# Particle level in a recirculating room: which flow dilutes the source?

In a well-mixed room, an internal particle source $G$ raises the steady level above that of the supply air by $G/Q$, where $Q$ is the total filtered supply flow. The attempt in section 2 puts the outside-air flow in place of $Q$ and is **wrong**. The mended result is equation (9).

## 1. Model and conventions

A *level* is the mean number of particles of one size class per unit volume of air. The *penetration* of a filter is the fraction of the arriving particles of that class that pass through it. The premises are these:

1. The room has volume $V$ and is well mixed, so every stream that leaves it carries the room level $C$.
2. The air has the same density everywhere, so volume flows add. A flow $Q$ enters the room and the same flow leaves it. Of the outflow, $mQ$ is exhausted and $(1-m)Q$ is returned. A make-up flow $mQ$ of outside air replaces the exhaust.
3. The outside air has level $C_o$ and passes a prefilter of penetration $P_0$. It then joins the return air, and the mixture passes the final filter, of penetration $P$. The return air does not pass the prefilter.
4. Sources inside the room release $G$ particles per unit time.
5. There is no deposition, no coagulation and no leakage into the room or around a filter. Fans and ducts neither release nor retain particles, and the transit time through them is set to zero.
6. The quantities $G$, $Q$, $m$, $P$, $P_0$ and $C_o$ are constant, with $Q>0$, $0<m\le 1$ and both penetrations between 0 and 1.

By premises 2 and 3, the level just upstream of the final filter is the flow-weighted mean of the two streams that meet there:

$$C_\mathrm{mix}=mP_0C_o+(1-m)\,C. \tag{1}$$

The supply air downstream of the final filter therefore has the level

$$C_s=P\,C_\mathrm{mix}=mPP_0C_o+P(1-m)\,C. \tag{2}$$

We use two abbreviations:

$$G_o=mPP_0QC_o,\qquad D=1-P(1-m). \tag{3}$$

Here $G_o$ is the rate at which outside particles reach the room on their first passage through the two filters. The number $D$ can be written as $m+(1-P)(1-m)$, so it lies between $m$ and 1 and is positive.

### The mask storage room

The example is a model mask storage room with ultra-low penetration air (ULPA) final filters and almost no internal source. Every value in the table is an assumed parameter, and all numerical results on this page belong to this model room.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Room volume | $V$ | 75 m³ |
| Total supply flow | $Q$ | 1.5 m³/s |
| Outside-air fraction | $m$ | 0.05 |
| Final-filter penetration | $P$ | 4 × 10⁻⁶ |
| Prefilter penetration | $P_0$ | 0.02 |
| Outside level | $C_o$ | 10⁸ m⁻³ |
| Internal source | $G$ | 2 s⁻¹ |

These values give an outside-air flow $mQ$ of 0.075 m³/s. Outside particles reach the room at the rate $G_o$ = 0.600 s⁻¹.

## 2. The wrong attempt

> **This section is wrong.** Equation (W1) is false, and (W2) and the number obtained from it inherit the fault. The subscript w marks the wrong level.

**Step 1.** The supply air enters at the level $C_s$ of equation (2). The internal source adds an excess on top of that level.

**Step 2 (the false argument).** "The return air comes out of the room and goes back into it, so it dilutes nothing. The air that carries the source away is the fresh air, whose flow is $mQ$." On this argument the excess is the source divided by the outside-air flow:

$$C_\mathrm{w}=C_s+\frac{G}{mQ}. \qquad\text{(wrong)} \tag{W1}$$

**Step 3.** Insert equation (2), with $C_\mathrm{w}$ as the room level:

$$C_\mathrm{w}=mPP_0C_o+P(1-m)\,C_\mathrm{w}+\frac{G}{mQ}.$$

**Step 4.** Collect the terms in $C_\mathrm{w}$ on the left, where they form $DC_\mathrm{w}$, and divide by $D$:

$$C_\mathrm{w}=\frac{G/m+G_o}{QD}. \qquad\text{(wrong)} \tag{W2}$$

For the mask storage room, (W2) gives the **wrong** level of 27.1 m⁻³.

## 3. The symptom: more particles leave than enter

In a steady state the number of particles in the room is constant, so particles must be removed for good as fast as new ones appear. This count needs no formula for the level and can be applied to any proposed answer.

New particles appear in the room at the rate $G+G_o$. A particle that has been in the room is removed for good in one of two ways:

- It leaves with the exhaust. The rate of this is $mQC$.
- It enters the return duct and is caught by the final filter. The rate of this is $(1-P)(1-m)QC$.

A returned particle that passes the filter is back in the room and counts as neither new nor removed. The total removal rate is thus

$$mQC+(1-P)(1-m)QC=QDC, \tag{4}$$

and a steady level has to make it equal to $G+G_o$. With the wrong level the count reads as follows.

| Item | Rate (s⁻¹) |
|---|---|
| Released inside the room | 2.00 |
| Arriving from outside through both filters | 0.600 |
| **Total appearing** | **2.60** |
| Exhausted, according to (W2) | 2.03 |
| Caught from the return air, according to (W2) | 38.6 |
| **Total removed, according to (W2)** | **40.6** |

The supposed steady state removes 38 more particles each second than it receives. For general parameters, inserting (W2) into (4) gives the surplus

$$QDC_\mathrm{w}-(G+G_o)=\frac{1-m}{m}\,G. \tag{5}$$

The surplus is proportional to $G$ and does not contain $C_o$. The fault therefore lies in the treatment of the internal source.

### Two limits that also expose it

**A perfect final filter.** With $P=0$ the room receives a flow $Q$ of particle-free air, whatever the value of $m$. Its level then cannot depend on $m$. Yet (W2) gives $C_\mathrm{w}=G/(mQ)$, which grows without bound as the outside-air damper is closed, although the same flow of clean air still sweeps the room.

**No final filter.** With $P=1$ the exhaust is the sole way out for particles in the room. The count is then $G+mQP_0C_o=mQC$, so that

$$C=P_0C_o+\frac{G}{mQ}\qquad(P=1). \tag{6}$$

In this case $D=m$, and (W2) gives $P_0C_o+G/(m^2Q)$. The source term has been divided by $m$ once too often.

### Checks that miss it

The fraction $m$ has no dimension, so (W2) has the right units. The surplus (5) vanishes for $G=0$ and for $m=1$, so the wrong formula also passes a check with no source and a check with no recirculation. A check that is to catch this slip needs both $G>0$ and $m<1$.

## 4. The faulty line

The faulty line is (W1). Draw a boundary around the room alone, with the filters and ducts outside it. The flow $Q$ crosses this boundary inward at the level $C_s$, and the flow $Q$ crosses it outward at the level $C$. In a steady state the difference between the two particle fluxes is the source:

$$Q\,(C-C_s)=G,\qquad\text{so}\qquad C=C_s+\frac{G}{Q}. \tag{7}$$

Equation (7) replaces (W1). The fraction $m$ does not appear in it, because the origin of the supply air affects the room through $C_s$, and equation (2) has already accounted for that.

The false argument treats the return air as though it came back unchanged. It leaves the room at the level $C$, but its particles pass the final filter before they re-enter, and a fraction $1-P$ of them stays there. The air is recirculated while those particles are removed.

The expression $G/(mQ)$ does have a correct use, shown by equation (6): with no final filter, it is the excess of the room over the *make-up* air. That balance belongs to a boundary around the room and its ducts together, which the flow $mQ$ crosses. Line (W1) takes the flow from this outer boundary and the reference level $C_s$ from the inner one. A flow and the level difference that it multiplies have to belong to the same boundary.

## 5. The mended derivation

The room holds $VC$ particles. It gains them from the source and the supply air and loses them with the whole outflow:

$$V\frac{dC}{dt}=G+QC_s-QC.$$

Insert equation (2) for the supply level:

$$V\frac{dC}{dt}=G+mPP_0QC_o+P(1-m)QC-QC.$$

With the abbreviations (3) this becomes

$$V\frac{dC}{dt}=G+G_o-QD\,C. \tag{8}$$

Setting the derivative to zero gives the steady level, valid under premises 1 to 6:

$$\boxed{\,C_\mathrm{ss}=\frac{G+mPP_0QC_o}{Q\,[1-P(1-m)]}\,} \tag{9}$$

Equation (8) is linear with constant coefficients. From an initial level $C(0)$ its solution is

$$C(t)=C_\mathrm{ss}+\left[C(0)-C_\mathrm{ss}\right]e^{-t/\tau},\qquad \tau=\frac{V}{QD}. \tag{10}$$

Since $D>0$, the room approaches (9) from any starting level. The volume sets the time needed and drops out of the steady level.

The flow that divides the sources in (9) is

$$QD=mQ+(1-P)(1-m)\,Q.$$

It is the exhaust flow plus the return flow weighted by the capture efficiency of the final filter. It equals the outside-air flow $mQ$ at $P=1$ and rises linearly to the total flow $Q$ as $P$ falls to zero. In the mask storage room it falls short of $Q$ by the fraction $P(1-m)$ = 3.8 × 10⁻⁶.

### The same result from the history of one particle

In a well-mixed room a particle leaves with probability $Q/V$ per unit time. The length of one stay is therefore exponentially distributed, with mean $V/Q$. After a stay, the particle enters the return duct with probability $1-m$ and then passes the filter with probability $P$. It thus comes back with probability $r=P(1-m)$.

The probability of at least $n$ returns is $r^n$, so the mean number of stays is

$$\sum_{n=0}^{\infty}r^n=\frac{1}{1-r}=\frac{1}{D}.$$

The mean total time in the room is $V/(QD)$, which is the $\tau$ of equation (10). By Little's law, the mean population of a system in a steady state is the arrival rate times the mean residence time. Hence $VC_\mathrm{ss}=(G+G_o)\tau$, which is equation (9) again.

In the model room $\tau$ is 50.0 s. Written in the same form, the wrong result is $VC_\mathrm{w}=G\tau/m+G_o\tau$. It keeps a particle released inside the room for 1000 s, while an identical particle from outside stays for 50.0 s. Premise 1 allows no such difference.

### The symptoms are gone

Equation (9) makes the removal rate (4) equal to $G+G_o$. In the model room the exhaust takes 0.130 particles per second and the final filter catches 2.47 per second from the return air. Together they match the 2.60 per second that appear.

At $P=0$, equation (9) gives $G/Q$, independent of $m$. At $P=1$ it gives equation (6). For $P<1$ and $m\to0$ it tends to the finite level $G/[Q(1-P)]$.

## 6. Size of the error in the mask storage room

Equation (9) gives a steady level of **1.73 m⁻³**. In the form (7), this is a supply level of 0.400 m⁻³ plus an excess $G/Q$ of 1.33 m⁻³. The wrong attempt gave 27.1 m⁻³, which is **too high by a factor of 15.6**.

Subtracting (9) from (W2) gives the absolute error,

$$C_\mathrm{w}-C_\mathrm{ss}=\frac{1-m}{m}\,\frac{G}{QD}, \tag{11}$$

which is 25.3 m⁻³ here. Dividing (W2) by (9) gives the error factor,

$$\frac{C_\mathrm{w}}{C_\mathrm{ss}}=1+\frac{1-m}{m}\,f,\qquad f=\frac{G}{G+G_o}. \tag{12}$$

The number $f$ is the share of the room's particles that come from the internal source. As $f$ runs from 0 to 1, the error factor runs from 1 to $1/m$, which is 20 for this room. At the assumed source rate $f$ is 0.769.

### Why a small source does not rescue the attempt

By equation (12), the relative error depends on how $G$ compares with $G_o$. The rate $G_o$ contains the product $PP_0$ of both penetrations. The make-up air brings 7.5 × 10⁶ particles per second to the prefilter, and the two filters reduce this to 0.600 per second. A source of 2 particles per second is therefore the larger of the two inputs.

The next table varies the source over further assumed rates, with the other parameters fixed. The fourth row has $G=G_o$, and the fifth is the model room.

| $G$ (s⁻¹) | Share $f$ | Correct level (m⁻³) | Wrong level (m⁻³) | Error factor |
|---|---|---|---|---|
| 0 | 0 | 0.400 | 0.400 | 1 |
| 0.01 | 0.0164 | 0.407 | 0.533 | 1.31 |
| 0.1 | 0.143 | 0.467 | 1.73 | 3.71 |
| 0.6 | 1/2 | 0.800 | 8.40 | 10.5 |
| 2 | 0.769 | 1.73 | 27.1 | 15.6 |
| 20 | 0.971 | 13.7 | 267 | 19.4 |

To keep the relative error at or below a tolerance $\varepsilon$, equation (12) requires $f\le\varepsilon m/(1-m)$. For $\varepsilon<(1-m)/m$, solving for the source gives

$$G\le G_o\,\frac{\varepsilon m}{1-m-\varepsilon m}. \tag{13}$$

With $\varepsilon$ = 0.1, the limit is 0.00317 s⁻¹, or one particle every 315 s in the whole room. The assumed source is 630 times this limit.

A better final filter lowers $G_o$, raises $f$ and so increases the error factor. With an assumed penetration of 4 × 10⁻⁷ in place of 4 × 10⁻⁶, the factor rises from 15.6 to 19.4.

### The wrong trend with outside air

Differentiating (9) with respect to $m$, with the other parameters fixed, gives

$$\frac{\partial C_\mathrm{ss}}{\partial m}=\frac{P\,(P_0C_o-C_\mathrm{ss})}{D}. \tag{14}$$

For $P>0$, more outside air raises the room level whenever the prefiltered make-up air carries more particles per unit volume than the return air that it displaces. This holds in the model room, where $P_0C_o$ is 2.0 × 10⁶ m⁻³. The derivative of the wrong result has an additional negative term:

$$\frac{\partial C_\mathrm{w}}{\partial m}=\frac{P\,(P_0C_o-C_\mathrm{w})}{D}-\frac{G}{m^2QD}. \qquad\text{(wrong)}$$

In the model room this term outweighs the first and reverses the sign. Suppose the outside-air fraction is raised from 0.05 to an assumed 0.1. The wrong formula predicts a fall from 27.1 to 14.1 m⁻³. Equation (9) gives a rise from 1.73 to 2.13 m⁻³.

The steady level from (9) and from (W2) is plotted against $m$ on logarithmic axes, with $G$ = 2 s⁻¹, $Q$ = 1.5 m³/s and the filters and outside level of the model room held fixed. As the outside-air damper is closed, the correct level falls steadily toward about $G/Q$ = 1.33 m⁻³, whereas the wrong level passes through a minimum and then grows roughly as $1/m$. The two curves meet only at $m=1$, where no air is recirculated.

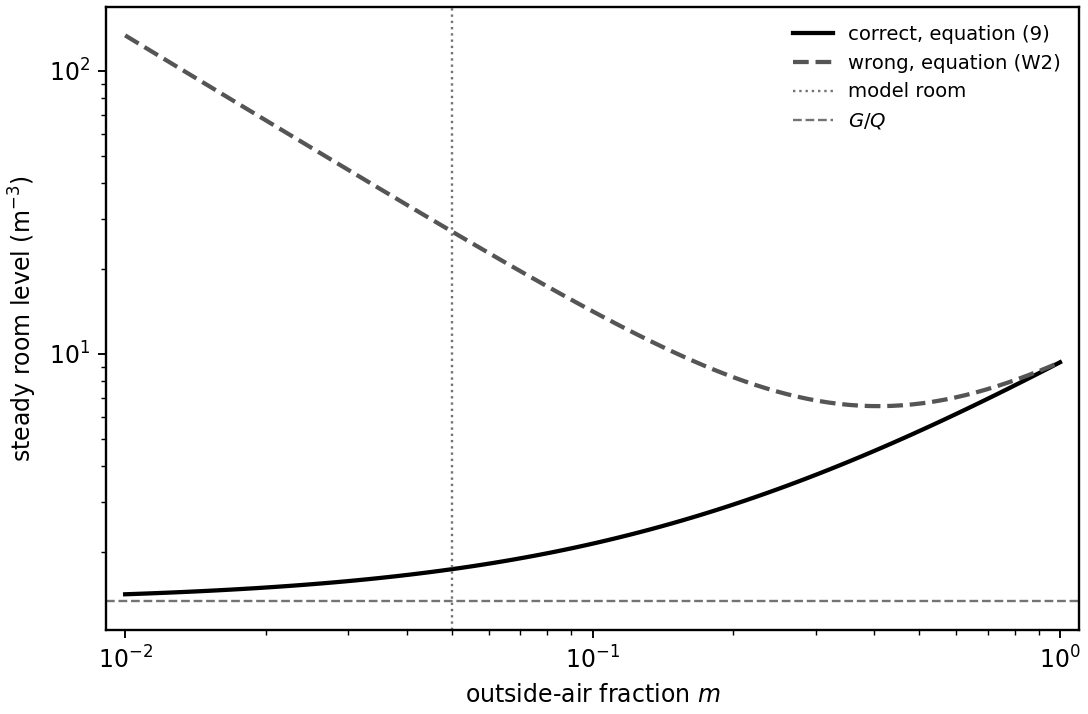

### The wrong supply flow

At fixed $m$, the outside contribution to (9) is $mPP_0C_o/D$, which does not depend on $Q$. It sets a floor of 0.400 m⁻³ in the model room. For a target level $C_t$ above this floor, solving (9) for the supply flow gives

$$Q_\mathrm{req}=\frac{G}{DC_t-mPP_0C_o}. \tag{15}$$

The wrong formula has $G/m$ in place of $G$, so it demands $Q_\mathrm{req}/m$. This factor of $1/m$ is the same for every positive source rate, however small. For a target of 2 m⁻³, the mask storage room needs a supply flow of 1.25 m³/s, whereas the wrong formula calls for 25.0 m³/s.